Dear colleague,

Your two sets of concentration cells, one with zinc electrodes and one with silver/silver chloride electrodes, together determine how the zinc transference number changes with composition. The activity coefficients need not be known first.

**The readings**

Each cell joins a ZnCl$_2$ solution of molality $m_1=$ 0.1 mol/kg to one of molality $m_2$, at 298.15 K and zero current. Here $U=\Phi_2-\Phi_1$ is the potential of the electrode in solution 2 minus that of the identical electrode in solution 1. For each $m_2$, both kinds of cell are filled from the same two solutions. The values are made for this exercise and rounded as data are.

| $m_2$ (mol/kg) | $U_{\rm Zn}$ (mV) | $-U_{\rm Cl}$ (mV) |
|---|---|---|
| 0.2 | 14.1 | 8.6 |
| 0.5 | 33.6 | 17.7 |
| 1.0 | 49.5 | 22.8 |
| 2.0 | 65.5 | 26.9 |

Every reading has an independent error of mean zero and standard deviation $\sigma=$ 0.1 mV, rounding included.

**What the cells measure**

Take a salt that gives $\nu_+$ cations of charge number $z_+$ and $\nu_-$ anions of charge number $z_-$, with $\nu=\nu_++\nu_-$ and $z_+\nu_++z_-\nu_-=0$. The junction is one-dimensional, at uniform temperature and pressure, and contains this salt and water alone. Fluxes relative to the water are

$$J_i=-\sum_j L_{ij}\,\frac{d\tilde\mu_j}{dx},\qquad L_{ij}=L_{ji},$$

where $\tilde\mu_j$ is the electrochemical potential. At uniform composition, ion $j$ carries the fraction

$$t_j^0=\frac{z_j\sum_i z_iL_{ij}}{\sum_{i,k}z_iz_kL_{ik}}$$

of the current. The condition $\sum_i z_iJ_i=0$ therefore becomes

$$\frac{t_+^0}{z_+}\,d\tilde\mu_++\frac{t_-^0}{z_-}\,d\tilde\mu_-=0 .$$

The salt's chemical potential obeys $d\mu=\nu_+d\tilde\mu_++\nu_-d\tilde\mu_-$. Solving the two equations with $t_+^0+t_-^0=1$ gives

$$d\tilde\mu_+=\frac{1-t_+^0}{\nu_+}\,d\mu,\qquad d\tilde\mu_-=\frac{t_+^0}{\nu_-}\,d\mu .$$

Equilibrium at a metal electrode reversible to the cation requires $z_+F\Phi=\tilde\mu_++\text{const}$. At an anion-reversible electrode it requires $z_-F\Phi=\tilde\mu_-+\text{const}$. With $d\mu=\nu RT\,d\ln(m\gamma)$, where $\gamma$ is the mean molal activity coefficient,

$$U_{\rm cation}=\frac{\nu RT}{z_+\nu_+F}\int_{m_1}^{m_2}(1-t_+^0)\left(1+\frac{d\ln\gamma}{d\ln m}\right)d\ln m,$$

$$U_{\rm anion}=-\frac{\nu RT}{z_+\nu_+F}\int_{m_1}^{m_2}t_+^0\left(1+\frac{d\ln\gamma}{d\ln m}\right)d\ln m .$$

At fixed temperature and pressure the integrands depend on $m$ alone. The end compositions therefore fix $U$, whatever the profile between them.

**The model and its parameters**

For ZnCl$_2$, $\nu=3$, $z_+=2$ and $\nu_+=1$, so the prefactor is $A=3RT/2F=$ 38.5 mV. Define

$$y=\ln\frac{m\gamma}{m_1\gamma_1},\qquad W=-U_{\rm Cl}.$$

The two cells then give

$$U_{\rm Zn}=A\int_0^{y_k}(1-t_+^0)\,dy,\qquad W=A\int_0^{y_k}t_+^0\,dy .$$

Their sum yields $y_k=(U_{{\rm Zn},k}+W_k)/A$ for cell pair $k$, without any model of $\gamma$. I assume that the transference number is linear in this variable, $t_+^0=\tau-\beta y$, so that

$$\frac{W_k}{A}=\tau y_k-\frac{\beta y_k^2}{2}.$$

Let row $k$ of the matrix $G$ be $(y_k,\,-y_k^2/2)$, and let $v_k=W_k/A$. Unweighted least squares gives

$$\begin{pmatrix}\tau\\ \beta\end{pmatrix}=Kv,\qquad K=(G^{\mathsf T}G)^{-1}G^{\mathsf T}.$$

Your readings yield $\tau=$ 0.4092 and $\beta=$ 0.0987. Here $\tau$ is the transference number in solution 1, and $\beta$ is its fall per unit of $y$.

The readings lie close to the fitted line for the mean transference number between 0 and $y$, while the local value $t_+^0$ starts from the same $\tau$ and falls twice as steeply. The points are $W_k/(Ay_k)$ and the two lines are $\tau-\beta y/2$ and $\tau-\beta y$, all for $m_1=$ 0.1 mol/kg and 298.15 K.

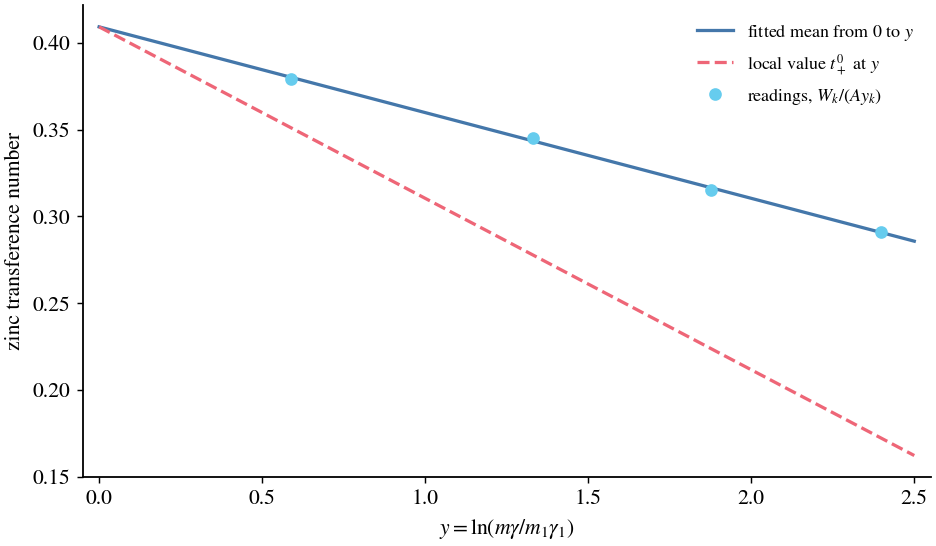

**How reading errors carry through**

The voltages enter both $v_k$ and $y_k$, so an error in $W_k$ alone would be the wrong starting point. Write the residual as

$$r_k=v_k-\tau y_k+\frac{\beta y_k^2}{2}.$$

At the true parameters and with perfect readings it vanishes. Since $\delta v_k=\delta W_k/A$ and $\delta y_k=(\delta U_{{\rm Zn},k}+\delta W_k)/A$, reading errors change it to first order by

$$\delta r_k=\frac{(1-t_k)\,\delta W_k-t_k\,\delta U_{{\rm Zn},k}}{A},\qquad t_k=\tau-\beta y_k .$$

The fitted parameters move by $K\,\delta r$. Their covariance matrix is therefore

$$C=K\,\mathrm{diag}(s_1^2,\dots,s_4^2)\,K^{\mathsf T},\qquad s_k=\frac{\sigma}{A}\sqrt{(1-t_k)^2+t_k^2}.$$

I evaluate $C$ at the fitted values. The standard errors are 0.0027 for $\tau$ and 0.0026 for $\beta$, with correlation coefficient 0.972. For the transference number at a fixed $y$,

$$\mathrm{var}(t_+^0)=C_{\tau\tau}-2yC_{\tau\beta}+y^2C_{\beta\beta}.$$

The activity-coefficient ratio follows from $\gamma_2/\gamma_1=(m_1/m_2)e^{y_k}$. The results are:

| $m_2$ (mol/kg) | $y_k$ | $t_+^0$ | standard error of $t_+^0$ at fixed $y$ | $\gamma_2/\gamma_1$ |
|---|---|---|---|---|
| 0.2 | 0.589 | 0.3510 | 0.0012 | 0.901 |
| 0.5 | 1.33 | 0.2777 | 0.0011 | 0.757 |
| 1.0 | 1.88 | 0.2239 | 0.0024 | 0.653 |
| 2.0 | 2.40 | 0.1724 | 0.0037 | 0.550 |

The covariance term matters. Without it, the standard error in the last row would be 0.0068 instead of 0.0037. For molalities without error, the relative standard error of each $\gamma_2/\gamma_1$ is $\sqrt2\,\sigma/A=$ 0.37 percent. An error in a stated molality changes that ratio but leaves $\tau$ and $\beta$ alone, because the fit uses no molality.

The largest $|r_k|/s_k$ after the fit is 1.07. I take values below 2 as agreement, so by this criterion the readings do not call for a third parameter.

**An error that repetition does not remove**

Suppose the two zinc electrodes differ by a constant offset $e$, which adds to every $U_{\rm Zn}$. Then $\delta r_k=-t_ke/A$, and

$$\begin{pmatrix}\delta\tau\\ \delta\beta\end{pmatrix}=-\frac{e}{A}\,K\begin{pmatrix}t_1\\ t_2\\ t_3\\ t_4\end{pmatrix}.$$

For an assumed offset of 0.5 mV, $\tau$ shifts by -0.0064 and $\beta$ by -0.0048. The shift in $\tau$ is more than twice its standard error. Averaging repeated readings leaves it unchanged, since $e$ is the same in each.

You can measure $e$ directly. Put both zinc electrodes into one solution: the integral for $U_{\rm Zn}$ then has equal limits and vanishes, so the mean reading estimates $e$. Subtract it from each $U_{\rm Zn}$ before forming $y_k$, and repeat the fit.